# Diffusion modes and effective lifetime of a wafer with unequal surfaces

## 1. Premises

A wafer fills $0\le x\le W$. Surface 1 (front) lies at $x=0$, surface 2 (rear) at $x=W$. Light creates excess carriers and is switched off at $t=0$. The effective lifetime $\tau_\mathrm{eff}$ is defined as the time constant with which the thickness-averaged excess density decays at long times.

- **P1.** The wafer is uniformly doped p-type. Wafer and excitation are laterally uniform, so the problem is one-dimensional.
- **P2.** Injection is low, the bulk is quasi-neutral, and no carriers are stored in traps. One function, the excess electron density $n(x,t)$, describes the excess carriers.
- **P3.** Electrons move by diffusion with a constant coefficient $D$; drift is omitted. The particle flux, counted positive toward $+x$, is $J=-D\,\partial n/\partial x$.
- **P4.** The bulk recombination rate per volume is $n/\tau_b$, with a constant bulk lifetime $\tau_b$.
- **P5.** Surface $i$ removes $S_i n$ carriers per area and time, with $n$ taken at that surface. The recombination velocities are constants, with $S_1\ge0$, $S_2\ge0$ and $S_1+S_2>0$.
- **P6.** The band-bending layer under each passivating film has zero thickness and stores no excess carriers. Interface states and fixed charge of the film thus enter through $S_i$.

All results below hold under P1–P6.

## 2. Transport equation and boundary conditions

Particle balance in the dark reads $\partial n/\partial t=-\partial J/\partial x-n/\tau_b$. With P3,

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{n}{\tau_b}.\tag{1}$$

The flux out of the bulk is $-J$ at the front and $+J$ at the rear. By P5 each equals the local surface recombination rate:

$$D\frac{\partial n}{\partial x}\bigg|_{0}=S_1\,n(0,t),\qquad -D\frac{\partial n}{\partial x}\bigg|_{W}=S_2\,n(W,t).\tag{2}$$

The signs differ because the two outward normals are opposite.

## 3. Separation of variables

Equations (1) and (2) are linear and homogeneous, with coefficients independent of time. Insert $n=X(x)\,e^{-t/\tau}$:

$$X''=-\lambda X,\qquad \frac1\tau=\frac1{\tau_b}+D\lambda,\tag{3}$$

$$DX'(0)=S_1X(0),\qquad -DX'(W)=S_2X(W).\tag{4}$$

This is a regular Sturm–Liouville problem. By the Sturm–Liouville theorem its eigenvalues $\lambda$ are real, discrete and simple, and its real eigenfunctions are complete among square-integrable functions on $[0,W]$.

**Sign of $\lambda$.** Multiply $X''=-\lambda X$ by $X$, integrate by parts, and use (4) in the boundary terms:

$$\lambda\int_0^W X^2\,dx=\int_0^W X'^2\,dx+\frac{S_1X(0)^2+S_2X(W)^2}{D}.$$

No term on the right is negative. For the sum to vanish, $X$ would have to be constant and also zero at a surface with $S_i>0$, hence zero everywhere. So $\lambda>0$. Write $\lambda=b^2$ with $b>0$.

The bulk lifetime appears neither in the equation for $X$ nor in (4). It adds the same rate $1/\tau_b$ to every mode and leaves the mode shapes unchanged.

## 4. The mode equation

The general solution is $X=A\cos bx+B\sin bx$. The front condition gives $DbB=S_1A$. With $A=1$,

$$X=\cos bx+\frac{S_1}{Db}\sin bx .$$

The rear condition becomes

$$Db\sin bW-S_1\cos bW=S_2\cos bW+\frac{S_1S_2}{Db}\sin bW .$$

Multiply by $Db$ and collect sines and cosines:

$$(D^2b^2-S_1S_2)\sin bW=Db\,(S_1+S_2)\cos bW.\tag{5}$$

The solution $b=0$ of (5) was introduced by this multiplication and is no mode, since $\lambda>0$. Where $\cos bW\ne0$ the right side of (5) is nonzero, so $D^2b^2-S_1S_2\ne0$ too, and division gives

$$\tan bW=\frac{bD\,(S_1+S_2)}{b^2D^2-S_1S_2}.\tag{6}$$

The equation is symmetric in $S_1$ and $S_2$: turning the wafer over changes no decay rate.

## 5. Locating the roots

### Phase form

Both sides of (6) can have poles. A form without poles follows from the dimensionless quantities

$$z=bW,\qquad h_i=\frac{S_iW}{D},\qquad \theta_i=\arctan\frac{S_i}{Db}=\arctan\frac{h_i}{z},$$

with $0\le\theta_i<\pi/2$. Since $\cos\theta_i=z/\sqrt{z^2+h_i^2}$ and $\sin\theta_i=h_i/\sqrt{z^2+h_i^2}$, the addition theorems give

$$\cos(\theta_1+\theta_2)=\frac{z^2-h_1h_2}{\rho},\qquad \sin(\theta_1+\theta_2)=\frac{z\,(h_1+h_2)}{\rho},\tag{7}$$

where $\rho=\sqrt{(z^2+h_1^2)(z^2+h_2^2)}>0$. Equation (5), multiplied by $W^2/D^2$, is therefore $\rho\sin(z-\theta_1-\theta_2)=0$, or

$$\Phi(z)\equiv z-\arctan\frac{h_1}{z}-\arctan\frac{h_2}{z}=m\pi,\tag{8}$$

with $m$ an integer.

### One root for each $m$

Differentiate:

$$\Phi'(z)=1+\frac{h_1}{z^2+h_1^2}+\frac{h_2}{z^2+h_2^2}>0 .$$

As $z\to0^+$, $\Phi$ tends to $-\pi$ if both $h_i$ are positive, and to $-\pi/2$ if one is zero. As $z\to\infty$, $\Phi\to\infty$. Hence (8) has no root for $m<0$ and a single root $z_m=b_mW$ for each $m=0,1,2,\dots$ Because $0<\theta_1+\theta_2<\pi$,

$$m\pi<z_m<(m+1)\pi .$$

The mode rates $1/\tau_m=1/\tau_b+Db_m^2$ increase with $m$. The slowest mode, $m=0$, is the fundamental. Its root is the single zero of $\Phi$ between $0$ and $\pi$.

### Passage through the pole

Since $\Phi$ increases, $z_0<\pi/2$ is equivalent to $\Phi(\pi/2)>0$, that is, to $\theta_1+\theta_2<\pi/2$ at $z=\pi/2$. By (7) this means $h_1h_2<\pi^2/4$. The three cases are:

| Surfaces | Fundamental root | Both sides of (6) at the root |
|---|---|---|
| $S_1S_2<(\pi D/2W)^2$ | $0<z_0<\pi/2$ | positive |
| $S_1S_2=(\pi D/2W)^2$ | $z_0=\pi/2$ | infinite |
| $S_1S_2>(\pi D/2W)^2$ | $\pi/2<z_0<\pi$ | negative |

In the middle case both sides of (5) vanish: the mode exists, and the division leading to (6) has lost it. To continue (6) through the pole of the tangent means to keep $z_0=\pi/2$ in this case and to take the branch $\pi/2<bW<\pi$ in the third. Equation (8) with $m=0$ covers all three.

## 6. The fundamental governs the decay

### Expansion in modes

Rescale each eigenfunction by $\cos\theta_{1m}$, where $\theta_{im}$ is $\theta_i$ at $z_m$:

$$X_m(x)=\cos(b_mx-\theta_{1m}).$$

From (3),

$$(b_m^2-b_k^2)\int_0^W X_mX_k\,dx=\big[X_mX_k'-X_kX_m'\big]_0^W=0,$$

because both functions obey (4). Different modes are thus orthogonal. For a square-integrable initial profile $f(x)$,

$$n(x,t)=\sum_{m=0}^\infty A_mX_m(x)\,e^{-t/\tau_m},\qquad A_m=\frac{\int_0^W fX_m\,dx}{\int_0^W X_m^2\,dx}.\tag{9}$$

Across the wafer the argument of $X_0$ runs from $-\theta_{10}$ to $\theta_{20}$, inside the interval $(-\pi/2,\pi/2)$. So $X_0>0$ everywhere. Any nonnegative $f$ with a positive integral then has $A_0>0$, and the fundamental contributes to the thickness average. All other terms decay faster, so $\tau_\mathrm{eff}=\tau_0$.

**Result.**

$$\boxed{\frac1{\tau_\mathrm{eff}}=\frac1{\tau_b}+Db_0^2,\qquad b_0W=\arctan\frac{S_1}{Db_0}+\arctan\frac{S_2}{Db_0}}\tag{10}$$

Equivalently, $b_0$ is the smallest positive root of (6), continued through the pole. The long-time constant does not depend on the initial profile. Define the surface lifetime as $\tau_s=1/(Db_0^2)=W^2/(Dz_0^2)$.

### How fast the higher modes disappear

Put $u_i=h_i/z$ and

$$g(z)=z\,(\theta_1+\theta_2)=\sum_{i=1}^2 h_i\,\frac{\arctan u_i}{u_i},\tag{11}$$

where a term with $h_i=0$ counts as zero. The arctangent is concave for $u\ge0$ and vanishes at $u=0$, so $(\arctan u)/u$ falls from 1 as $u$ grows. Therefore $g$ increases with $z$ and stays below $h_1+h_2$.

Multiplying (8) by $z$ gives $z_0^2=g(z_0)$ and $z_1^2=\pi z_1+g(z_1)$. With $z_1>\pi>z_0$ it follows that $z_1^2>\pi^2+z_0^2$, or

$$\frac1{\tau_1}-\frac1{\tau_0}>\frac{\pi^2D}{W^2}.\tag{12}$$

This bound holds for any pair of surfaces allowed by P5.

### Weights after uniform excitation

By (8), $b_mW-\theta_{1m}=\theta_{2m}+m\pi$. Direct integration then gives

$$\int_0^W X_m\,dx=\frac{\sin\theta_{1m}+(-1)^m\sin\theta_{2m}}{b_m},$$

$$\int_0^W X_m^2\,dx=\frac W2+\frac{\sin2\theta_{1m}+\sin2\theta_{2m}}{4b_m}.$$

For a constant profile $f=n_0$, the thickness average of (9) is $\bar n(t)=n_0\sum_m w_me^{-t/\tau_m}$, with

$$w_m=\frac{\left(\int_0^W X_m\,dx\right)^2}{W\int_0^W X_m^2\,dx}=\frac{4\left[\sin\theta_{1m}+(-1)^m\sin\theta_{2m}\right]^2}{z_m\left(2z_m+\sin2\theta_{1m}+\sin2\theta_{2m}\right)}.\tag{13}$$

The weights are nonnegative, and Parseval's theorem makes their sum 1. For equal surfaces the odd weights vanish; unequal surfaces bring the odd modes into the decay. The higher modes together carry the weight $1-w_0$, so (12) gives

$$0\le\frac{\bar n(t)}{n_0w_0\,e^{-t/\tau_\mathrm{eff}}}-1\le\frac{1-w_0}{w_0}\,e^{-\pi^2Dt/W^2}.\tag{14}$$

## 7. Consequences

From here on, $\theta_1$ and $\theta_2$ are taken at $z_0$.

### Monotonicity and limits

Implicit differentiation of (8) gives

$$\frac{\partial z_0}{\partial h_i}=\frac{z_0}{(z_0^2+h_i^2)\,\Phi'(z_0)}>0 .$$

Raising either velocity shortens $\tau_\mathrm{eff}$. Special cases of (10):

- Equal surfaces, $S_1=S_2=S$: the phases are equal, and $\tan(b_0W/2)=S/(Db_0)$.
- Front without recombination, $S_1=0$: $\theta_1=0$, and $\tan b_0W=S_2/(Db_0)$.
- $S_1=0$ and $S_2\to\infty$: $z_0\to\pi/2$, and $\tau_s\to4W^2/(\pi^2D)$.
- Both velocities infinite: $z_0\to\pi$, and $\tau_s\to W^2/(\pi^2D)$.

From $z_0^2=g(z_0)<h_1+h_2$ and from $z_0<\pi$ come two lower bounds, valid for all finite velocities:

$$\tau_s>\frac{W}{S_1+S_2},\qquad \tau_s>\frac{W^2}{\pi^2D}.\tag{15}$$

### Weakly recombining surfaces

Let $\sigma=h_1+h_2\to0$. Then $z_0<\sqrt\sigma$ tends to zero, and so does $u_i=\tan\theta_i\le\tan z_0$. Expand (11) with $(\arctan u)/u=1-u^2/3+O(u^4)$:

$$z_0^2=\sigma-\frac{h_1^3+h_2^3}{3z_0^2}+O(\sigma^3).$$

Insert $z_0^2=\sigma+O(\sigma^2)$ on the right and use $h_1^3+h_2^3=\sigma\,(h_1^2-h_1h_2+h_2^2)$:

$$z_0^2=\sigma-\tfrac13\left(h_1^2-h_1h_2+h_2^2\right)+O(\sigma^3).$$

Take the reciprocal and multiply by $W^2/D$:

$$\tau_s=\frac{W}{S_1+S_2}+\frac{W^2}{3D}\,\frac{S_1^2-S_1S_2+S_2^2}{(S_1+S_2)^2}+O\!\left(\frac{\sigma W^2}{D}\right).\tag{16}$$

The first term is the flat-profile value: a content $nW$ per area divided by a loss rate $(S_1+S_2)\,n$. The second is the delay due to diffusion. It equals $W^2/(12D)$ for equal surfaces and $W^2/(3D)$ when one velocity is zero.

### Profile and division of the loss

The fundamental peaks where its argument vanishes:

$$x^*=\frac{\theta_1}{b_0}=W\frac{\theta_1}{\theta_1+\theta_2}.$$

The peak lies nearer the surface with the smaller velocity. The fluxes into the surfaces are $S_1X_0(0)=Db_0\sin\theta_1$ and $S_2X_0(W)=Db_0\sin\theta_2$. The total loss rate is $\tau_\mathrm{eff}^{-1}\int_0^W X_0\,dx=(\sin\theta_1+\sin\theta_2)/(b_0\tau_\mathrm{eff})$. The fractions lost in the bulk and at surface $i$ are therefore

$$p_b=\frac{\tau_\mathrm{eff}}{\tau_b},\qquad p_i=\frac{\tau_\mathrm{eff}}{\tau_s}\,\frac{\sin\theta_i}{\sin\theta_1+\sin\theta_2}.\tag{17}$$

By (10) they add up to 1.

### What one decay time determines

Let $W$, $D$ and $\tau_b$ be known. Then $\tau_\mathrm{eff}$ fixes $b_0=\sqrt{(1/\tau_\mathrm{eff}-1/\tau_b)/D}$, and with it the sum $\theta_1+\theta_2=z_0$. The difference of the phases stays free. If $S_1$ is also known,

$$S_2=Db_0\tan\!\left(b_0W-\arctan\frac{S_1}{Db_0}\right),\tag{18}$$

provided the argument of the tangent lies in $[0,\pi/2)$. If neither velocity is known, write

$$S_1+S_2=Db_0(\tan\theta_1+\tan\theta_2)=\frac{2Db_0\sin z_0}{\cos z_0+\cos(\theta_1-\theta_2)}.$$

For $z_0<\pi/2$, the difference $|\theta_1-\theta_2|$ can range from $0$ to $z_0$, and the right side increases with it. Hence

$$2Db_0\tan\frac{z_0}{2}\le S_1+S_2\le Db_0\tan z_0.\tag{19}$$

The lower end belongs to equal surfaces, the upper end to a wafer with one velocity zero.

## 8. Illustration: aluminium oxide front, silicon nitride rear

Take a model p-type wafer of thickness $W$ = 300 µm, with aluminium oxide on the front and silicon nitride on the rear. Four parameters are assumed:

- diffusion coefficient $D$ = 30 cm²/s;
- bulk lifetime $\tau_b$ = 2 ms;
- front velocity $S_1$ = 10 cm/s;
- rear velocity $S_2$ = 100 cm/s.

The results are those of this model, not properties of the two films.

**Root.** The dimensionless velocities are $h_1$ = 0.010 and $h_2$ = 0.10. Their product is below $\pi^2/4$, so the root lies before the pole. Equation (8) gives $z_0$ = 0.3272, the sum of $\theta_1$ = 0.0306 and $\theta_2$ = 0.2966 (in radians). Thus $b_0$ = 10.91 cm⁻¹.

**Lifetimes.** The surface lifetime is $\tau_s$ = 280.3 µs, and (10) gives

**$\tau_\mathrm{eff}$ = 245.8 µs.**

The first term of (16) is 272.7 µs, which is 2.7 % below $\tau_s$. The diffusion term adds 7.5 µs and reduces the deviation to 0.0013 %.

**Profile and losses.** The density peaks at $x^*$ = 28.0 µm below the oxide. By (17), 12.3 % of the recombination in the fundamental occurs in the bulk, 8.3 % at the oxide and 79.4 % at the nitride.

**Higher modes.** The next root is $z_1$ = 3.176, with $\tau_1$ = 2.97 µs. After uniform excitation, (13) gives $1-w_0$ = 1.8 × 10⁻⁴. The bound (14) on the departure from a single exponential starts at 0.018 % and falls with the time constant $W^2/(\pi^2D)$ = 3.04 µs.

**Inversion.** Given this $\tau_\mathrm{eff}$ together with $W$, $D$ and $\tau_b$, (19) confines $S_1+S_2$ to between 108.0 and 111.0 cm/s. It leaves open whether the surfaces are equal or one of them carries the whole surface loss. Adding the value of $S_1$, (18) returns $S_2$ = 100 cm/s.

**Varying the rear.** Keep the front fixed and give the rear a series of assumed velocities. The root reaches the pole, $\pi/2$ = 1.571, at $S_2=(\pi D/2W)^2/S_1$ = 2.47 × 10⁵ cm/s.

| $S_2$ (cm/s) | $z_0$ | $W/(S_1+S_2)$ (µs) | $\tau_s$ (µs) | $\tau_\mathrm{eff}$ (µs) |
|---|---|---|---|---|
| 10 | 0.1413 | 1500 | 1503 | 858.0 |
| 100 | 0.3272 | 272.7 | 280.3 | 245.8 |
| 1000 | 0.8677 | 29.70 | 39.85 | 39.07 |
| 10⁴ | 1.435 | 2.997 | 14.56 | 14.46 |
| 10⁶ | 1.576 | 0.03000 | 12.09 | 12.01 |

Every row obeys (15). The last row lies beyond the pole, where both sides of (6) are negative. As $S_2\to\infty$ the flat-profile value tends to zero, whereas (8) becomes $z_0=\pi/2+\arctan(h_1/z_0)$ and $\tau_s$ levels off at 12.06 µs, limited by diffusion to the rear.

The expansion (16) for weakly recombining surfaces is compared in the figure with the exact $\tau_s$ and with $\tau_\mathrm{eff}$ as $S_2$ varies, at fixed $W$ = 300 µm, $D$ = 30 cm²/s, $\tau_b$ = 2 ms and $S_1$ = 10 cm/s. At small $S_2$ the flat-profile value follows $\tau_s$, and bulk recombination holds $\tau_\mathrm{eff}$ below both. At large $S_2$ the exact lifetimes nearly coincide and pass smoothly through the pole at $z_0=\pi/2$, while the flat-profile value keeps falling and the two terms of (16) level off at $W^2/(3D)$ = 10 µs, below the true limit.

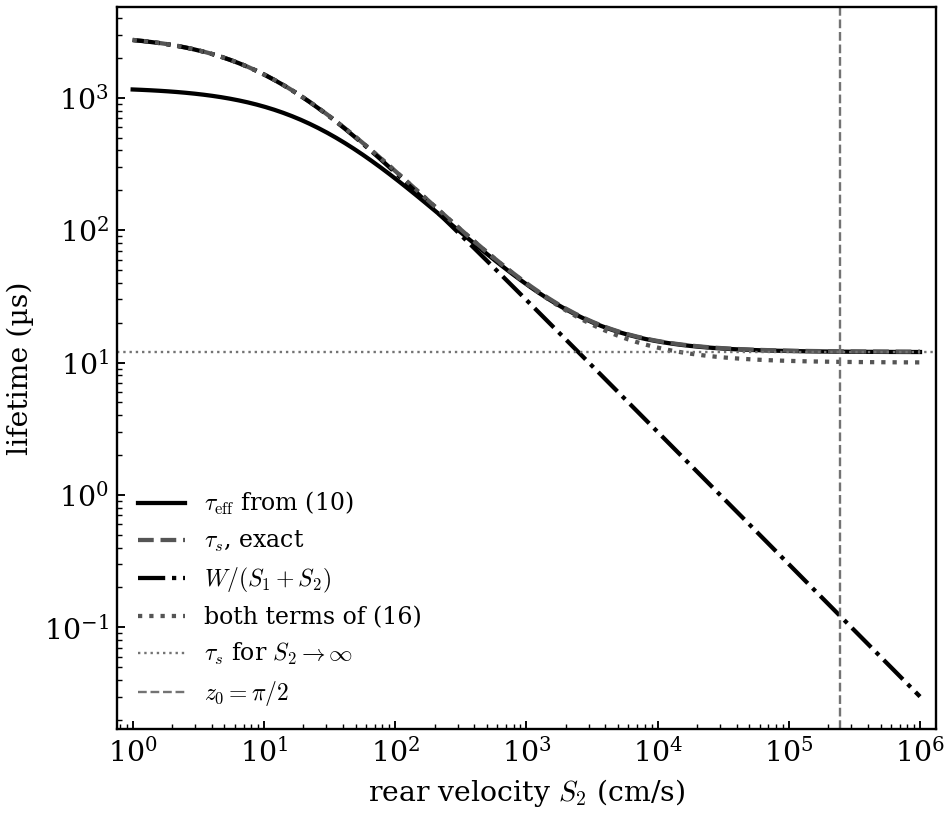

